What is the smallest dc group delay of a low-pass filter with 60 dB rejection above 100 MHz?

I am drawing up a delay budget for an integrated low-pass filter. It must reject 60 dB everywhere above 100 MHz, relative to dc. Before I pick a topology I want a lower bound on its delay at dc. How does that bound scale with rejection and edge frequency? And can I win delay back with a softer transition, a stopband that ends somewhere, or a little passband peaking?

ANSWER

The bound is 7.00 ns, provided that no passband frequency is attenuated less than dc. It is proportional to the rejection in dB and inversely proportional to the edge frequency. Of your three ideas, a softer transition below a fixed stopband edge costs delay, while the other two save some.

Where the bound comes from

Take the time dependence e^(iωt) and write

H(iω) = exp[−a(ω) − iθ(ω)],  τ(ω) = dθ/dω,

with a in nepers and θ the phase lag. The premises are:

- The impulse response is real, so a is even in ω.
- H(0) > 0, and ln H is analytic near s = 0.
- H is minimum phase, meaning that ln H in the right half-plane is the Poisson integral of its boundary values. This excludes a pure delay e^(−sT), which has a = 0 but delays by T.
- (a(ω) − a(0))/ω² is absolutely integrable.

On the positive real axis s = σ the Poisson integral reads

−ln H(σ) = (2σ/π) ∫₀^∞ a(u)/(u² + σ²) du.

A constant a reproduces itself, so subtract a(0) and divide by σ:

[−ln H(σ) − a(0)]/σ = (2/π) ∫₀^∞ [a(u) − a(0)]/(u² + σ²) du.

Let σ → 0. The left side becomes −d(ln H)/ds at s = 0, which equals τ(0) because a′(0) = 0. Hence

τ(0) = (2/π) ∫₀^∞ [a(ω) − a(0)]/ω² dω.

As a check, H = 1/(1 + sT) has a = ½ ln(1 + ω²T²), and the integral returns τ(0) = T.

Now let a − a(0) be at least A above ωc and at least zero below it. The integral is smallest when both conditions are equalities, which is the brick wall:

τ(0) ≥ τ₀ = (2/π)A/ωc = A/(π²fc).

Right-half-plane zeros do not get around this in a stable rational filter. A real zero at z > 0 adds the all-pass factor (z − s)/(z + s), with dc delay 2/z. A complex pair adds 4 Re z/|z|². Both are positive.

Dimensional analysis

The brick wall has one frequency, ωc, and one pure number, A. So ωcτ₀ = g(A). The integral is linear in a, so g(A) = CA, and the calculation above gives C = 2/π. With no second frequency there is no crossover in ωc: doubling the edge frequency halves the delay at any rejection.

Below, each crossover is the point where the leading small and large forms are equal, unless stated otherwise.

1. Rejection A

Let ε = e^(−A) be the stopband amplitude relative to dc. For weak rejection,

A = (1 − ε) + (1 − ε)²/2 + …,

so the delay starts out proportional to the amplitude removed. For strong rejection it grows as ln(1/ε): every further 20 dB costs the same 2.33 ns here. The natural dividing point is τ₀ = 1/ωc, reached at A = π/2 nepers, or 13.6 dB. Your specification lies above it.

The limit A → ∞ is closed. Putting the brick wall into the Poisson integral gives

H(s) = exp[−(2/π)A arctan(s/ωc)],

which tends to zero at every s > 0. The passband amplitude stays at its dc value for every A, but the delay τ₀ grows in proportion to A, without bound.

2. Signal frequency ω

Set s = iω in that H, with x = ω/ωc < 1. Then θ = (2/π)A artanh x, and

τ(ω) = τ₀/(1 − x²).

- Low frequency: τ ≈ τ₀(1 + x²).
- Near the edge, x = 1 − η: τ ≈ (τ₀/2η)(1 + η/2).
- Crossover: η = 1/2, or 50 MHz, where the delay is 4τ₀/3 = 9.33 ns.

So the dc figure is the lowest delay in the brick wall's passband.

3. Transition width

Let a − a(0) rise linearly in ω from zero at ωp to A at ωc, and put r = ωp/ωc. Then

τ(0) = (2/π)A ln(ωc/ωp)/(ωc − ωp) = τ₀ ln(1/r)/(1 − r).

This is (2/π)A times the mean of 1/ω over the ramp.

- Narrow ramp, δ = 1 − r: τ(0) ≈ τ₀(1 + δ/2).
- Wide ramp, r → 0: τ(0) ≈ τ₀ ln(1/r)(1 + r).
- Crossover: r = 1/e, or ωp/2π = 36.8 MHz.

With the stopband edge fixed, softening the transition adds loss at lower frequencies and raises the delay. With the passband edge ωp fixed, the reverse holds: pulling the stopband edge inwards raises the mean of 1/ω. That is the price of rejection close to the passband.

4. Upper end of the stopband

Let the attenuation return to a(0) above ω₂ = (1 + β)ωc. Then

τ(0) = τ₀(1 − ωc/ω₂) = τ₀ β/(1 + β).

- Wide stopband: the correction factor is 1 − ωc/ω₂.
- Narrow stopband: τ(0) ≈ τ₀(β − β²).
- Crossover: β = 1, or 200 MHz.

At the crossover the delay is τ₀/2, so the first octave of stopband accounts for half the brick-wall delay.

5. Passband peaking

Let the loss be ρ nepers below its dc value between ω₁ and ωc. The integral loses that area:

τ(0) = τ₀[1 − (ρ/A)(ωc/ω₁ − 1)].

- Peaking confined near the edge, ω₁ = (1 − η)ωc: the relative saving is about (ρ/A)(η + η²).
- Peaking that starts far below the edge: the relative saving is about (ρ/A)(ωc/ω₁), with correction −ρ/A.
- Crossover: the leading forms η and ωc/ω₁ do not meet for 0 < η < 1. The useful threshold is where the whole dc delay vanishes, ω₁ = ωcρ/(A + ρ).

This is why the bound needs its passband condition.

Numbers for your filter

Four assumed model parameters show the sizes: a ramp starting at 80 MHz, a stopband ending at 1000 MHz, and 1 dB of peaking from 50 MHz up to the edge.

Brick wall: 7.00 ns
With the ramp: 7.81 ns
With the finite stopband: 6.30 ns
With ramp and finite stopband: 7.11 ns
Brick wall with peaking: 6.88 ns

If the same peaking began at 1.64 MHz instead, the dc delay would be zero.

The delay with a ramp climbs ever more steeply as the ramp starts lower in frequency, whereas peaking pulls the delay below the brick-wall line. Both curves show the dc delay against the frequency where the ramp or the peaking starts, for 60 dB rejection, a stopband edge fixed at 100 MHz and 1 dB of peaking. The lower horizontal line is the brick wall with its stopband ending at 1000 MHz.

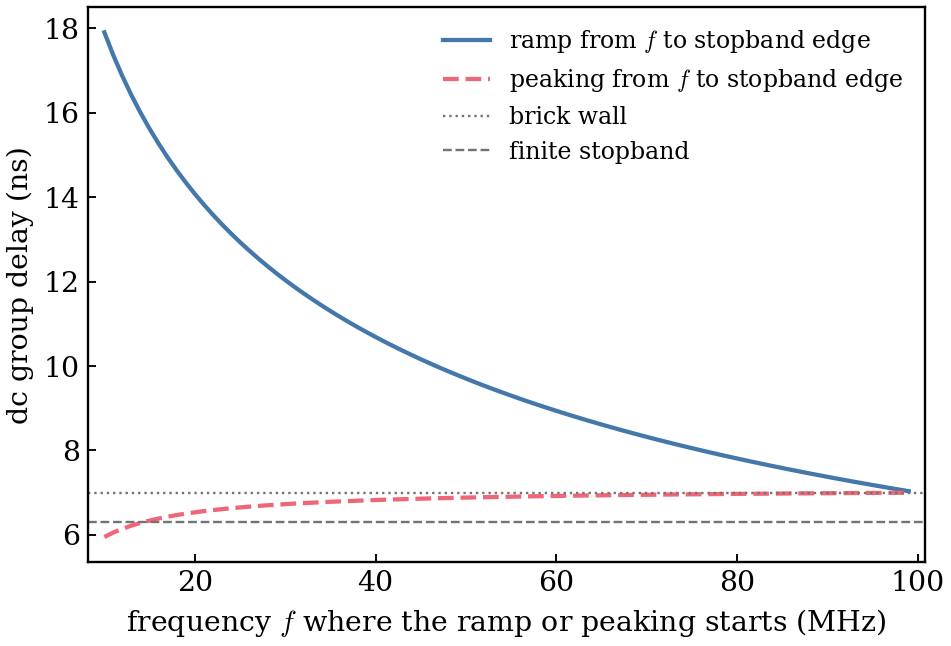

For the budget, use 7.00 ns if the rejection must hold at all frequencies above 100 MHz. Use 6.30 ns if it must hold up to 1000 MHz and the loss beyond that is merely no lower than at dc. Both figures assume a passband without peaking relative to dc.